# GW-Γ from a local self-energy, and the quasiparticle mass of jellium

**Conventions.** Zero temperature, spin-unpolarised electrons. In Problems 1 to 3, $\hbar=1$, the index $1$ stands for $(\mathbf r_1,t_1)$, and $1^+$ has an infinitesimally later time. Repeated inner indices are integrated, and products such as $f_{xc}\chi_0$ are operator products. $G$ is the time-ordered Green's function of one spin, $n(1)=-2iG(1,1^+)$ the density, and $v$ the bare Coulomb interaction. $V$ is the external plus Hartree potential, and $\Sigma$ excludes the Hartree term. Hedin's equations then read

$$\Gamma(1,2;3)=\delta(1,2)\delta(1,3)+\frac{\delta\Sigma(1,2)}{\delta G(4,5)}\,G(4,6)\,\Gamma(6,7;3)\,G(7,5),$$
$$P(1,2)=-2i\,G(1,3)\,\Gamma(3,4;2)\,G(4,1^+),\qquad W=v+vPW,$$
$$\Sigma(1,2)=i\,G(1,3)\,\Gamma(3,2;4)\,W(4,1^+).$$

The derivative $\delta/\delta G$ varies both spin components equally, because $V$ acts equally on both.

## Problem 1. The vertex

Start from $\Sigma_0(1,2)=\delta(1,2)\,v_{xc}(1)$, where $v_{xc}$ depends on $G$ through the density alone. The kernel $f_{xc}(1,2)=\delta v_{xc}(1)/\delta n(2)$ is taken as adiabatic, that is, proportional to $\delta(t_1-t_2)$. Find $\Gamma$.

**Solution.** The chain rule with $\delta n(4)=-2i\,\delta G(4,4^+)$ gives

$$\frac{\delta\Sigma_0(1,2)}{\delta G(4,5)}=-2i\,\delta(1,2)\,f_{xc}(1,4)\,\delta(5,4^+).$$

Both terms of the vertex equation now carry $\delta(1,2)$. Hence $\Gamma(1,2;3)=\delta(1,2)\,\Gamma(1,3)$, with a two-point function on the right. Inserting this form,

$$\Gamma(1,3)=\delta(1,3)+f_{xc}(1,4)\,\big[-2i\,G(4,6)G(6,4^+)\big]\,\Gamma(6,3).$$

The bracket is the independent-particle response $\chi_0(4,6)$. Thus $\Gamma=1+f_{xc}\chi_0\Gamma$, and where the inverse exists

$$\boxed{\Gamma=(1-f_{xc}\chi_0)^{-1}}$$

The three-point equation has become a linear equation for a two-point function.

## Problem 2. Polarisation and self-energy

Insert this vertex into $P$, $W$ and $\Sigma$. Keep the order of the operators.

**Solution.** The factor $\delta(3,4)$ in the vertex joins the two Green's functions of $P$:

$$P=\chi_0\Gamma=\chi_0(1-f_{xc}\chi_0)^{-1}.$$

In the self-energy the factor $\delta(3,2)$ leaves

$$\Sigma(1,2)=i\,G(1,2)\,\tilde W(2,1^+),\qquad \tilde W=\Gamma W.$$

With $W=(1-vP)^{-1}v$ and $A^{-1}B^{-1}=(BA)^{-1}$,

$$\tilde W=(1-f_{xc}\chi_0)^{-1}\big[1-v\chi_0(1-f_{xc}\chi_0)^{-1}\big]^{-1}v
=\big[(1-f_{xc}\chi_0)-v\chi_0\big]^{-1}v.$$

Therefore

$$\boxed{\Sigma=iG\tilde W,\qquad \tilde W=\big[1-(v+f_{xc})\chi_0\big]^{-1}v}$$

This is one pass through Hedin's equations: $\Gamma$ belongs to $\Sigma_0$, and the new $\Sigma$ is non-local. Setting $f_{xc}=0$ returns $\Sigma=iGW$ with $W=(1-v\chi_0)^{-1}v$.

## Problem 3. What $\tilde W$ means

Show that $\tilde W$ is the potential that an electron feels when a test charge is added, within the same density-functional response.

**Solution.** The full density response obeys the Dyson equation

$$\chi=\chi_0+\chi_0(v+f_{xc})\chi .$$

A test charge, with the charge of an electron, applies the potential $v$ and induces the density $\chi v$. A second test charge feels the bare potential and the Hartree potential of the induced density:

$$W=v+v\chi v .$$

A Kohn–Sham electron also feels the change $f_{xc}\chi v$ of the exchange-correlation potential. Its total is $[1+(v+f_{xc})\chi]v$. Put $K=v+f_{xc}$, so that $\chi=\chi_0(1-K\chi_0)^{-1}$. Then

$$1+K\chi=\big[(1-K\chi_0)+K\chi_0\big](1-K\chi_0)^{-1}=(1-K\chi_0)^{-1},$$

and the total equals $\tilde W$. The vertex in $\Sigma$ thus adds $\tilde W-W=f_{xc}\chi v$ to the interaction. The vertex in $P$ changes $W$ itself.

## Problem 4. Static $\tilde W$ in jellium

From here on $\hbar$ is written out. Jellium has $k_F=(3\pi^2n)^{1/3}$ and $\tfrac{4\pi}{3}(r_sa_0)^3n=1$. Measure momenta in $k_F$, with $x=q/k_F$, and energies in $E_0=\hbar^2k_F^2/m$. Let

$$\gamma=\frac{1}{k_Fa_0}=\Big(\frac{4}{9\pi}\Big)^{1/3}r_s .$$

Take the local-density kernel of exchange alone; correlation in $f_{xc}$ is left out as a premise of the model. Find $w(x)=\tilde W/v$ at zero frequency.

**Solution.** *Kernel.* Dirac exchange gives $v_x=-\frac{e^2}{4\pi\varepsilon_0}\frac{k_F}{\pi}$. With $dk_F/dn=\pi^2/k_F^2$,

$$f_x=-\frac{e^2}{4\pi\varepsilon_0}\frac{\pi}{k_F^2},\qquad v=\frac{e^2}{4\pi\varepsilon_0}\frac{4\pi}{k_F^2x^2},\qquad \frac{f_x}{v}=-\frac{x^2}{4}.$$

Write $v+f_{xc}=v(1-\lambda x^2/4)$. Then $\lambda=1$ is the vertex calculation and $\lambda=0$ is GW.

*Response.* Write $\chi_0=-\frac{mk_F}{\pi^2\hbar^2}\,g$. Let $t$ be the component of the electron's momentum along $\mathbf q$, and $\Delta=x(t+x/2)$ its excitation energy. The sum over the Fermi sphere is

$$g(x,\omega)=-\frac12\int_{-1}^{1}dt\,(1-t^2)\frac{\Delta}{\omega^2-\Delta^2}.$$

At $\omega=0$, as a principal value and with $z=x/2$,

$$g(x)=\frac{1}{4z}\int_{-1}^{1}\frac{1-t^2}{t+z}\,dt .$$

Split $1-t^2=(1-z^2)+(z-t)(z+t)$. The second part integrates to $2z$, the first to a logarithm:

$$g(x)=\frac12+\frac{1-x^2/4}{2x}\ln\left|\frac{2+x}{2-x}\right| .$$

*Result.* Since $v\chi_0=-\frac{4\gamma}{\pi x^2}g$,

$$w(x)=\frac{1}{1+\kappa},\qquad \kappa(x)=\frac{4\gamma}{\pi x^2}\Big(1-\frac{\lambda x^2}{4}\Big)g(x).$$

For $0<x<2$ the kernel lowers $\kappa$ and weakens the static screening. For $x>2$ and $\lambda=1$, $\kappa$ is negative, and $w>1$ as long as $1+\kappa>0$.

With the vertex, the static interaction crosses its bare value at $x=2$ and stays above it at larger $x$, while without the vertex it remains below. The figure shows $w(x)$ for $\lambda=0$ and $\lambda=1$ at fixed $r_s=$ 4. Towards small $x$ the two curves merge, because the factor $1-\lambda x^2/4$ tends to 1.

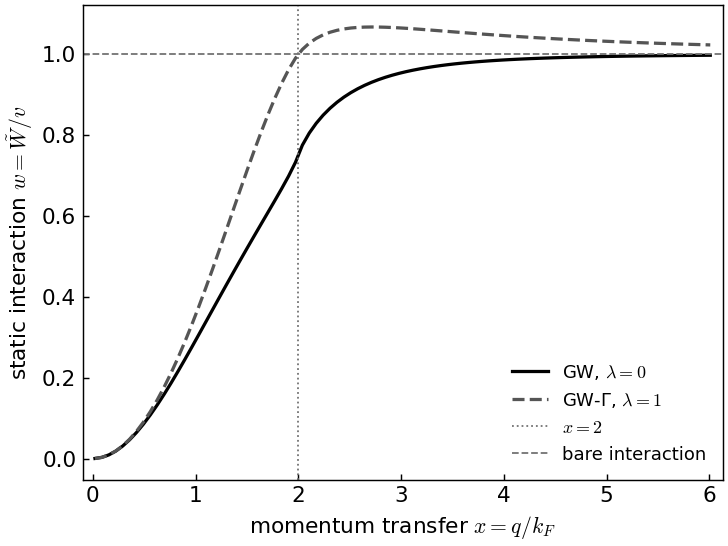

*Stability.* For $x\ge2$ the integral shows that $g$ falls with $x$ from $g(2)=\tfrac12$. Hence $1+\kappa>1-\gamma/2\pi$ there, and $1+\kappa>0$ for every $x$ if $\gamma<2\pi$.

## Problem 5. A pole model for the frequency dependence

Model $\tilde W$ by one pair of poles,

$$\frac{\tilde W(x,\omega)}{v}=1+\frac{B\,\tilde\omega^2}{\omega^2-\tilde\omega^2},\qquad \tilde\omega\to\tilde\omega-i0^+ .$$

Fix $B(x)$ and $\tilde\omega(x)$ by the static value and by the leading $1/\omega^2$ term at high frequency.

**Solution.** The static value requires $1-B=w$, so

$$B=\frac{\kappa}{1+\kappa}.$$

At high frequency the integral for $g$ gives

$$g\to-\frac{1}{2\omega^2}\int_{-1}^{1}(1-t^2)\,x\Big(t+\frac x2\Big)dt=-\frac{x^2}{3\omega^2}.$$

Hence $\tilde W/v\to1+\frac{4\gamma}{3\pi}\big(1-\frac{\lambda x^2}{4}\big)/\omega^2$. Matching to $1+B\tilde\omega^2/\omega^2$ and dividing by $B$,

$$\tilde\omega^2=x^2b^2,\qquad b^2=\frac{1+\kappa}{3g}.$$

At $x=2$ with $\lambda=1$, where $B=0$, the value follows by continuity. The stability condition of Problem 4 makes $\tilde\omega$ real. As $x\to0$, $g\to1$ and $\tilde\omega^2\to4\gamma/3\pi$, which is the squared plasma frequency in units of $E_0/\hbar$.

## Problem 6. The self-energy

Evaluate $\Sigma=iG_0\tilde W$ with the pole model. $G_0$ has energies $\xi_k=(k^2-1)/2$, counted from its Fermi level, and occupations $n_k$.

**Solution.** Let $\xi'$ and $n'$ belong to $\mathbf k+\mathbf q$, and let $u$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. The momentum integral becomes

$$\int\!\frac{d^3q}{(2\pi)^3}\,v(q)\,(\dots)\;\longrightarrow\;\frac{2\gamma}{\pi}\int_0^\infty\!dx\;\frac12\int_{-1}^{1}\!du\,(\dots).$$

The frequency integral is $i\int\frac{d\omega'}{2\pi}e^{i\omega'0^+}G_0(\omega+\omega')\tilde W(\omega')$. The bare part of $\tilde W$ gives the exchange term $-n'$. For the pole part, close the contour in the half-plane without the pole of $G_0$. One pole of $\tilde W$ then contributes for each occupation:

$$\Sigma(k,\omega)=\frac{2\gamma}{\pi}\int_0^\infty\!dx\,\frac12\int_{-1}^{1}\!du\left\{-n'+\frac{B\tilde\omega}{2}\left[\frac{n'}{\omega-\xi'+\tilde\omega}+\frac{1-n'}{\omega-\xi'-\tilde\omega}\right]\right\}.$$

## Problem 7. Slopes at the Fermi surface

Find $D_\omega=\partial\Sigma/\partial\omega$ and $D_k=\partial\Sigma/\partial k$ at $k=1$, $\omega=0$, and from them $m^*/m$.

**Solution.** *Frequency slope.* For either occupation the derivative of the brace is $-\frac{B\tilde\omega}{2}(\tilde\omega+|\xi'|)^{-2}$. At $k=1$, $\xi'=x(z+u)$ with $z=x/2$. Define

$$J_n=\int_{-1}^{1}\frac{u^n\,du}{(b+|z+u|)^2}.$$

Then

$$D_\omega=-\frac{\gamma}{2\pi}\int_0^\infty\frac{dx}{x}\,B\,b\,J_0 .$$

*Momentum slope.* At $\omega=0$ the brace is a function of $\xi'$. It jumps at $\xi'=0$ from $-1+B/2$ to $-B/2$, that is, by $1-B=w$. Away from the jump its derivative is $+\frac{B\tilde\omega}{2}(\tilde\omega+|\xi'|)^{-2}$. With $\partial\xi'/\partial k=1+xu$, and the jump at $u=-z$ for $x<2$,

$$D_k=\frac{\gamma}{\pi}\int_0^2\frac{dx}{x}\,w\Big(1-\frac{x^2}{2}\Big)+\frac{\gamma}{2\pi}\int_0^\infty\frac{dx}{x}\,B\,b\,(J_0+xJ_1).$$

The $J_0$ terms cancel in the sum:

$$S=D_k+D_\omega=\frac{\gamma}{\pi}\int_0^2\frac{dx}{x}\,w\Big(1-\frac{x^2}{2}\Big)+\frac{\gamma}{2\pi}\int_0^\infty dx\,B\,b\,J_1 .$$

*Angular integrals.* With $s=z+u$,

$$J_0=\frac1b\left[\frac{1-z}{b+|1-z|}+\frac{1+z}{b+1+z}\right],$$
$$J_1=\ln\frac{b+1+z}{b+|1-z|}+\frac{b}{b+1+z}-\frac{b}{b+|1-z|}-zJ_0 .$$

*Mass.* The starting potential $v_{xc}$ is constant in jellium. It shifts the energy zero and leaves the slopes unchanged. Counting the quasiparticle energy $E$ from its value at $k_F$,

$$E=\xi_k+\Sigma(k,E)-\Sigma(1,0).$$

Differentiate at $k=1$, where $d\xi_k/dk=1$. The slope $dE/dk$ equals $m/m^*$ in these units:

$$\boxed{\frac{m^*}{m}=\frac{1-D_\omega}{1+D_k}=\frac{1}{1+ZS},\qquad Z=\frac{1}{1-D_\omega}}$$

For positive $Z$ and positive $1+ZS$, the mass exceeds $m$ if $S<0$ and lies below $m$ if $S>0$.

## Problem 8. Jellium at $r_s=$ 4

Evaluate the mass with and without the vertex.

**Solution.** The scales are $\gamma=$ 2.084, $k_F=$ 9.07 nm⁻¹ and $E_0=$ 6.26 eV. Here $\gamma<2\pi$, so the poles are real for every $x$.

The one-dimensional integrals of Problem 7 are evaluated up to $x=$ 100. Doubling this limit changes $D_\omega$ and $S$ by less than 10⁻⁶ in either row.

| interaction in $\Sigma$ | $D_\omega$ | $D_k$ | $S$ | $Z$ | $m^*/m$ |
|---|---|---|---|---|---|
| GW, $\lambda=0$ | -0.5308 | 0.5012 | -0.0297 | 0.6532 | 1.0198 |
| GW-Γ, $\lambda=1$ | -0.4879 | 0.4717 | -0.0161 | 0.6721 | 1.0110 |

The vertex multiplies the mass by 0.9914.

*Check.* Take central differences of the $\Sigma(k,\omega)$ of Problem 6, with step 0.01 in $k$ and in $\omega$. This route uses neither the jump term nor $J_0$ and $J_1$. For $\lambda=1$ it gives $m^*/m=$ 1.0111.

The quasiparticle mass of jellium at $r_s=$ 4 is therefore

$$m^*=$$ 1.011 $m$

under these premises: one pass through Hedin's equations from a local $v_{xc}$, the exchange-only local-density kernel, and the pole model for $\tilde W$.